\section{Premises and the two questions}

Take a finite set of orthonormal spin orbitals with creators $a_p^\dagger$ and annihilators $a_p$ that obey
\begin{equation}
\{a_p,a_q^\dagger\}=\delta_{pq},\qquad \{a_p,a_q\}=\{a_p^\dagger,a_q^\dagger\}=0 ,
\label{car}
\end{equation}
where $\{A,B\}=AB+BA$ and $[A,B]=AB-BA$. A product of creators and annihilators is called a string, and its number of factors is its length. An $m$-body operator is a linear combination of strings with $m$ creators standing to the left of $m$ annihilators. An operator has particle rank at most $r$ if it is a sum of $m$-body operators with $m\le r$.

Two questions are answered here. What is the rank of the commutator of an $m$-body with an $n$-body operator, for $m,n\ge1$? And where does the expansion of $e^{-T}He^{T}$ in nested commutators end, if $H$ is a two-body Hamiltonian and $T$ contains pure excitations?

\section{Moving one string through another}

Let $X=x_1\cdots x_p$ and $Y=y_1\cdots y_q$ be strings. By \eqref{car}, every $\{x_i,y_j\}$ is a number, so neighbours can be exchanged by
\begin{equation}
x_i y_j=\{x_i,y_j\}-y_jx_i .
\label{swap}
\end{equation}

\paragraph{Predict.} Carry $y_1$ leftwards through all of $X$. What sign does the fully exchanged term have, and how long are the other terms?

Each exchange gives one minus sign and leaves behind one term in which $x_i$ and $y_1$ have been replaced by a number. If $X^{(i)}$ denotes $X$ with $x_i$ removed, then
\begin{equation}
Xy_1=(-1)^p y_1X+\sum_{i=1}^{p}(-1)^{p-i}\{x_i,y_1\}X^{(i)} .
\label{one}
\end{equation}
The sign $(-1)^{p-i}$ counts the factors $x_p,\dots,x_{i+1}$ that $y_1$ has already passed. Now carry $y_2,\dots,y_q$ through $X$ in the same way. When $y_j$ starts to move, $y_1,\dots,y_{j-1}$ already stand on the left, with the sign $(-1)^{p(j-1)}$. Hence
\begin{equation}
XY-(-1)^{pq}YX=\sum_{j=1}^{q}\sum_{i=1}^{p}(-1)^{p(j-1)+p-i}\{x_i,y_j\}\,
y_1\cdots y_{j-1}X^{(i)}y_{j+1}\cdots y_q .
\label{lemma}
\end{equation}
Every string on the right has length $p+q-2$.

\paragraph{Predict.} For which lengths is the left side a commutator, and for which an anticommutator?

The sign $(-1)^{pq}$ is $-1$ if both lengths are odd and $+1$ otherwise. Thus the commutator loses two factors when at least one string is even, and the anticommutator loses them when both are odd. The commutator of two odd strings need not become shorter: $[a_p,a_p^\dagger]=1-2a_p^\dagger a_p$ still contains a string of length $1+1$.

\section{Rank reduction}

For an $m$-body string $p=2m$, and for an $n$-body string $q=2n$. Both are even, so \eqref{lemma} gives their commutator as a sum of strings of length $2(m+n-1)$.

A nonzero $\{x_i,y_j\}$ pairs one creator with one annihilator. Each remaining string therefore has $m+n-1$ creators and equally many annihilators. Bringing the creators to the left by \eqref{car} produces strings of the same length and strings from which further creator--annihilator pairs have been removed. No step raises the rank. By linearity,
\begin{equation}
\operatorname{rank}[A_m,B_n]\le m+n-1 .
\label{rank}
\end{equation}

\paragraph{Predict.} Evaluate $[a_p^\dagger a_q,a_r^\dagger a_s]$. How many one-body terms can appear?

The pairs with possibly nonzero anticommutators are $(a_q,a_r^\dagger)$ and $(a_p^\dagger,a_s)$, and \eqref{lemma} gives
\begin{equation}
[a_p^\dagger a_q,a_r^\dagger a_s]=\delta_{qr}a_p^\dagger a_s-\delta_{ps}a_r^\dagger a_q .
\label{onebody}
\end{equation}
Two one-body operators thus have a commutator of rank at most one.

A two-body example uses the product rule $[AB,C]=A[B,C]+[A,C]B$. For four different orbitals, numbered from 1, \eqref{lemma} gives $[a_1^\dagger,a_3^\dagger a_1]=-a_3^\dagger$ and $[a_3,a_3^\dagger a_1]=a_1$, while $a_2^\dagger$ and $a_4$ commute with $a_3^\dagger a_1$. Therefore
\begin{equation}
[a_1^\dagger a_2^\dagger a_4a_3,\;a_3^\dagger a_1]
=a_1^\dagger a_2^\dagger a_4a_1-a_3^\dagger a_2^\dagger a_4a_3 .
\label{twobody}
\end{equation}
The result has rank two, which is the bound $2+1-1$.

\section{The expansion in nested commutators}

Write $[H,T]_0=H$ and $[H,T]_{k+1}=[[H,T]_k,T]$, and let
\begin{equation}
G(\lambda)=e^{-\lambda T}He^{\lambda T} .
\end{equation}
Since $T$ commutes with $e^{\lambda T}$, differentiation gives
\begin{equation}
G'(\lambda)=e^{-\lambda T}(HT-TH)e^{\lambda T}=e^{-\lambda T}[H,T]_1e^{\lambda T} .
\end{equation}
The derivative has the form of $G$ itself, with $[H,T]_1$ in place of $H$. Repeating the step $k$ times and setting $\lambda=0$ yields
\begin{equation}
G^{(k)}(0)=[H,T]_k .
\label{deriv}
\end{equation}
In a finite orbital set the operators are finite matrices, so the Taylor series of $G$ converges at $\lambda=1$:
\begin{equation}
e^{-T}He^{T}=\sum_{k=0}^{\infty}\frac{1}{k!}[H,T]_k .
\label{bch}
\end{equation}

\paragraph{Predict.} Does \eqref{rank} alone make this series end?

It does not. If $T$ has rank $n$, repeated use of \eqref{rank} bounds the rank of $[H,T]_k$ by $2+k(n-1)$. This bound stays at two for $n=1$ and grows for $n>1$. A one-body example shows that the series can indeed go on. Let
\begin{equation}
\kappa=a_a^\dagger a_i-a_i^\dagger a_a,\quad Z=a_a^\dagger a_a-a_i^\dagger a_i,\quad Y=a_a^\dagger a_i+a_i^\dagger a_a,\quad a\ne i .
\end{equation}
From \eqref{onebody} follow
\begin{equation}
[Z,\kappa]=2Y,\qquad [Y,\kappa]=-2Z .
\label{rotation}
\end{equation}
The nested commutators of $Z$ with $\kappa$ are therefore nonzero multiples of $Y$ and $Z$ in turn, and none of them vanishes. The operator $\kappa$ contains an excitation and its reverse. The premise of pure excitations removes the reverse term, and the next section shows what this achieves.

\section{Why pure excitations end the series}

Choose a reference determinant $|\Phi\rangle$. Let $i,j$ label spin orbitals occupied in it and $a,b$ those that are empty. Divide the elementary operators into two classes:
\begin{equation}
\mathcal E=\{a_a^\dagger,\;a_i\},\qquad \mathcal D=\{a_a,\;a_i^\dagger\} ,
\end{equation}
where the braces here denote sets, and $a$ and $i$ run over all empty and all occupied spin orbitals. A pure excitation moves $k\ge1$ electrons from occupied to empty orbitals. It is a string of $k$ operators $a_a^\dagger$ and $k$ operators $a_i$, hence an even string from $\mathcal E$. The operator $T$ is a linear combination of such strings with numerical amplitudes.

\paragraph{Predict.} Which anticommutators between two members of $\mathcal E$ survive?

None survives. Two creators anticommute, two annihilators anticommute, and $\{a_a^\dagger,a_i\}=\delta_{ai}=0$, because an orbital cannot be both empty and occupied in $|\Phi\rangle$. An operator $e\in\mathcal E$ passes through an even string from $\mathcal E$ with an even number of minus signs, so
\begin{equation}
[e,T]=0 .
\label{ecomm}
\end{equation}

For $d\in\mathcal D$ and one excitation string $e_1\cdots e_{2k}$, \eqref{lemma} with $p=1$ gives
\begin{equation}
[d,e_1\cdots e_{2k}]=\sum_{j=1}^{2k}(-1)^{j-1}\{d,e_j\}\,e_1\cdots e_{j-1}e_{j+1}\cdots e_{2k} .
\label{dcomm}
\end{equation}
The factor $d$ has disappeared, and the right side contains members of $\mathcal E$ alone.

\paragraph{Predict.} What is the next commutator, $[[d,T],T]$?

Each remaining factor commutes with $T$ by \eqref{ecomm}, so
\begin{equation}
[[d,T],T]=0 .
\end{equation}
The derivation of \eqref{bch} holds for any operator in place of $H$. Applied to one elementary operator $x$ and to $\lambda T$, it therefore stops after the linear term:
\begin{equation}
e^{-\lambda T}xe^{\lambda T}=x+\lambda[x,T],\qquad x\in\mathcal E\cup\mathcal D .
\label{linear}
\end{equation}

Now take the Hamiltonian
\begin{equation}
H=\sum_{pq}h_{pq}a_p^\dagger a_q+\frac12\sum_{pqrs}v_{pqrs}a_p^\dagger a_q^\dagger a_sa_r .
\label{ham}
\end{equation}
Insert $e^{\lambda T}e^{-\lambda T}=1$ between neighbouring factors of a two-body string $x_1x_2x_3x_4$ and use \eqref{linear}:
\begin{equation}
e^{-\lambda T}x_1x_2x_3x_4e^{\lambda T}=\prod_{l=1}^{4}\bigl(x_l+\lambda[x_l,T]\bigr),
\label{product}
\end{equation}
with the factors kept in order.

\paragraph{Predict.} What is the highest power of $\lambda$, and what does it say about $[H,T]_5$?

The product is a polynomial in $\lambda$ of degree at most four. A one-body string gives degree at most two. Thus $G(\lambda)$ has degree at most four, and its fifth and all higher derivatives vanish. By \eqref{deriv}, $[H,T]_k=0$ for $k\ge5$, and \eqref{bch} becomes
\begin{equation}
e^{-T}He^{T}=\sum_{k=0}^{4}\frac{1}{k!}[H,T]_k .
\label{final}
\end{equation}
This is an operator identity for any excitation ranks in $T$ and any number of electrons in the finite orbital set. The premises used are that $H$ has the form \eqref{ham} and that $T$ contains pure excitations from one determinant.

\section{Can the fourth term be nonzero?}

A factor from $\mathcal E$ contributes no power of $\lambda$ to \eqref{product}. The fourth power therefore requires a string with four factors from $\mathcal D$.

\paragraph{Predict.} Which two-body strings have this property?

The two creators must belong to occupied orbitals and the two annihilators to empty ones. Test the Hermitian operator $W=a_i^\dagger a_j^\dagger a_ba_a+a_a^\dagger a_b^\dagger a_ja_i$ with $T=a_a^\dagger a_i+a_b^\dagger a_j$, where $i\ne j$ and $a\ne b$. Its second string lies in $\mathcal E$ and commutes with $T$. In the first string, \eqref{linear} makes the replacements
\begin{equation}
a_i^\dagger\to a_i^\dagger-\lambda a_a^\dagger,\quad
a_j^\dagger\to a_j^\dagger-\lambda a_b^\dagger,\quad
a_b\to a_b+\lambda a_j,\quad
a_a\to a_a+\lambda a_i .
\end{equation}
The coefficient of $\lambda^4$ is $a_a^\dagger a_b^\dagger a_ja_i$, since the two minus signs cancel. By \eqref{deriv},
\begin{equation}
\frac{1}{4!}[W,T]_4=a_a^\dagger a_b^\dagger a_ja_i\ne0 .
\label{sharp}
\end{equation}
The general bound of four cannot be lowered. A particular $T$ may still end the series earlier, as the following case shows.

\section{The CCD equation for two electrons in two orbitals}

Coupled cluster doubles (CCD) keeps the double excitations in $T$ and determines their amplitudes by requiring that $e^{-T}He^T|\Phi\rangle$ have no component on any doubly excited determinant. Consider two electrons in two real orbitals, $g$ and $u$, that are even and odd under inversion, with a spin-independent $H$ that conserves parity. Minimal-basis $\mathrm H_2$, with one orbital per atom, satisfies these premises. 

Take $|\Phi\rangle=a_{g\uparrow}^\dagger a_{g\downarrow}^\dagger|\mathrm{vac}\rangle$ and $|D\rangle=a_{u\uparrow}^\dagger a_{u\downarrow}^\dagger|\mathrm{vac}\rangle$. The one double excitation is
\begin{equation}
T=t\,a_{u\uparrow}^\dagger a_{u\downarrow}^\dagger a_{g\downarrow}a_{g\uparrow},\qquad
T|\Phi\rangle=t|D\rangle,\qquad \langle D|T=t\langle\Phi| ,
\end{equation}
with real $t$.

\paragraph{Predict.} Which nested commutator is the last one here?

The square $T^2$ contains $a_{u\uparrow}^\dagger$ twice, so $T^2=0$. Consequently
\begin{align}
[H,T]_2&=HT^2-2THT+T^2H=-2THT,\\
[H,T]_3&=HT^3-3THT^2+3T^2HT-T^3H=0 .
\end{align}
The series ends at the double commutator. Define $E_\Phi=\langle\Phi|H|\Phi\rangle$, $E_D=\langle D|H|D\rangle$, $\Delta=E_D-E_\Phi$ and the real coupling $K=\langle D|H|\Phi\rangle$. The three contributions to $\langle D|e^{-T}He^T|\Phi\rangle$ are
\begin{equation}
\langle D|H|\Phi\rangle=K,\quad
\langle D|[H,T]|\Phi\rangle=t\Delta,\quad
\tfrac12\langle D|[H,T]_2|\Phi\rangle=-t^2K ,
\end{equation}
and the CCD equation reads
\begin{equation}
K+t\Delta-t^2K=0 .
\label{ccd}
\end{equation}

Since $\langle\Phi|T=0$, the energy is
\begin{equation}
E=\langle\Phi|e^{-T}He^T|\Phi\rangle=E_\Phi+tK .
\label{energy}
\end{equation}

\paragraph{Predict.} Is $|\Phi\rangle+t|D\rangle$ an eigenvector of $H$?

With two electrons of opposite spin, $|\Phi\rangle$ and $|D\rangle$ span the even-parity space, so $H$ maps their combinations into one another:
\begin{equation}
H(|\Phi\rangle+t|D\rangle)=(E_\Phi+tK)|\Phi\rangle+(K+tE_D)|D\rangle .
\end{equation}
Equation \eqref{ccd} states that $K+tE_D=t(E_\Phi+tK)$. The right side is therefore $E(|\Phi\rangle+t|D\rangle)$, and the answer is yes. For $\Delta>0$ and $K>0$, the root with the lower energy is
\begin{equation}
t=r-\sqrt{r^2+1}=-\frac{1}{r+\sqrt{r^2+1}},\qquad r=\frac{\Delta}{2K} .
\label{root}
\end{equation}

\section{Numerical illustration: a double quantum dot}

Let a model semiconductor double dot have one orthonormal orbital on each dot, $L$ and $R$, with the dot levels as zero of energy. Its Hamiltonian is taken as spin-independent and symmetric under exchange of the dots, and has three assumed parameters: a hopping matrix element $-w$ with $w=0.4$~meV, a repulsion $U=2$~meV of two electrons on one dot, and a repulsion $V=0.5$~meV of two electrons on different dots.

The orbitals are $g=(L+R)/\sqrt2$ and $u=(L-R)/\sqrt2$, with one-electron energies $-w$ and $+w$. Write $|LR\rangle$ for spin up on $L$ and spin down on $R$, and so on. Then
\begin{equation}
|\Phi\rangle,|D\rangle=\tfrac12\bigl(|LL\rangle+|RR\rangle\pm|LR\rangle\pm|RL\rangle\bigr),
\end{equation}
with the upper signs for $|\Phi\rangle$. The repulsion is $U$ in the first two components and $V$ in the last two. Each pair carries half the weight, and the second pair changes sign between the two states. Hence
\begin{equation}
E_\Phi=-2w+\frac{U+V}{2},\qquad E_D=2w+\frac{U+V}{2},\qquad K=\frac{U-V}{2} .
\end{equation}
The numbers are $E_\Phi=0.450$~meV, $\Delta=1.60$~meV and $K=0.750$~meV.

\paragraph{Predict.} Without the double commutator, \eqref{ccd} gives $t=-K/\Delta=-0.469$. Will the full equation give an amplitude of larger or smaller magnitude?

In \eqref{root} the square root exceeds $r$, so the magnitude is smaller than $1/(2r)=K/\Delta$. The value is $t=-0.395$. The contributions to \eqref{ccd} are $0.750$~meV from $H$, $-0.633$~meV from the single commutator and $-0.117$~meV from the double commutator. Their sum vanishes. Equation \eqref{energy} then gives
\begin{equation}
E-E_\Phi=tK=-0.297\ \text{meV},\qquad E=0.153\ \text{meV},
\end{equation}
which is the lower eigenvalue of the model Hamiltonian in the even-parity space of two electrons with opposite spins.

Without the double commutator, $|t|$ rises above 1 at small hopping $w$, while the full equation \eqref{ccd} keeps it below 1. Both magnitudes are plotted against $w$ at fixed $U=2$~meV and $V=0.5$~meV, and the vertical line marks the value of $w$ used above. Towards large $w$ the two curves draw together.

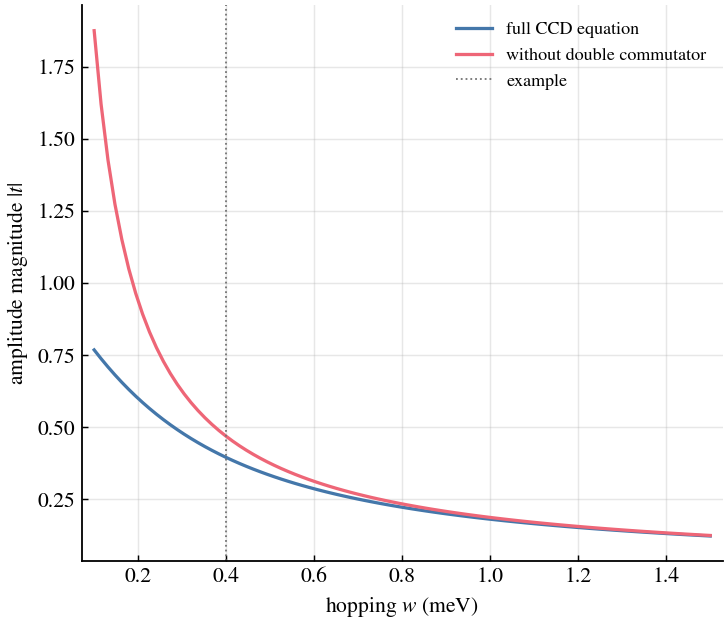

